# Choosing the cheapest route to an energy

The MP2 method corrects a calculation in which each electron feels only the average of the others. The opposite-spin part of this correction can be computed by three routes. The conventional route works with the repulsion integrals of $N$ basis functions. The two fitted routes approximate each product of two orbitals by a combination of $M$ auxiliary functions, then either sum all terms directly or use a Laplace integral, here with ten points.

The figure compares the routes for the small molecule BH, and for model systems in which every dimension of BH is multiplied by $s$. These are not real molecules, and no savings from negligible integrals or the symmetry of the molecule's shape are included. "Cheapest" means the fewest multiplications and divisions once a route has the integrals it starts from; computing those integrals is a separate cost, not shown.

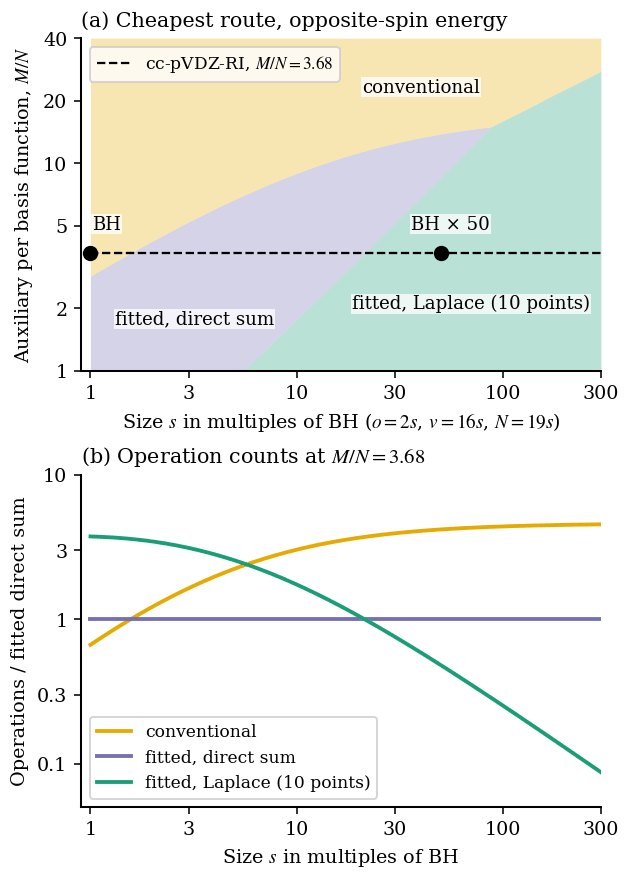

## Exercise

**1.** Panel (b) follows the dashed line of panel (a). Its three curves cross each other in three places, but the dashed line changes background colour only twice. Which crossing leaves no trace in panel (a), and why?

**2.** For large $s$, the count for the fitted direct sum grows as $s^5$. Find the powers of $s$ for the other two routes.

**3.** A more generous auxiliary basis has $M/N=20$. For large systems, the direct-sum count is proportional to $M/N$; the conventional count does not depend on it.

- Use the right-hand end of panel (b) to estimate the value of $M/N$ above which the direct sum cannot beat the conventional route, however large the system.
- Which routes are then cheapest at $M/N=20$ as $s$ grows from 1 to 300, and where does the choice change?
- Compare your estimate with the highest point of the "fitted, direct sum" region in panel (a). Why do they differ?

## Solution

**1.** The crossings lie near $s=1.6$, $s=6$ and $s=21$. The middle one, between the conventional and Laplace curves, is missing from panel (a).

It lies at a height of about 2.4, while the direct sum is at 1. There the two routes cost the same as each other, but both cost more than twice as much as the third. A map of the cheapest route records a crossing only when it happens at the bottom of the bundle of curves. So the order of winners is conventional, then direct sum, then Laplace.

**2.** Panel (b) shows ratios, so a slope gives the *difference* between two powers.

The conventional curve is almost flat at the right. Its count therefore grows with the same power as the direct sum, $s^5$. Fitting makes the work several times smaller here, but does not change how it grows.

The Laplace curve falls from about 0.25 at $s=100$ to about 0.09 at $s=300$. The size has grown by a factor of 3, and the ratio has dropped by $0.25/0.09\approx2.8$. The difference in powers is

$$\frac{\ln 2.8}{\ln 3}\approx0.94,$$

which is close to 1. The Laplace count approaches $s^4$. This assumes that ten points remain enough as the system grows; if the energy gap between occupied and empty orbitals closed, more would be needed.

**3.** At the right-hand end, the conventional route costs about 4.5 times as much as the direct sum, with $M/N=3.68$. Raising $M/N$ makes the direct sum dearer in proportion, so its advantage is used up when

$$\frac{M}{N}\approx4.5\times3.68\approx17.$$

Since the conventional curve has nearly levelled off, going to still larger systems hardly moves this limit.

At $M/N=20$ the direct sum is therefore never the cheapest. A horizontal line at 20 in panel (a) confirms it: the line passes from the conventional region straight into the Laplace region, at roughly $s=160$. The Laplace route can still win because its advantage comes from a lower power of $s$. A larger auxiliary basis delays its victory, whereas it removes that of the direct sum altogether.

The direct-sum region ends in a tip near $M/N=15$, a little below the estimate of 17. Its upper edge is still climbing slowly towards that limit when, near $s=90$, the Laplace region cuts it off. At the tip all three routes cost the same.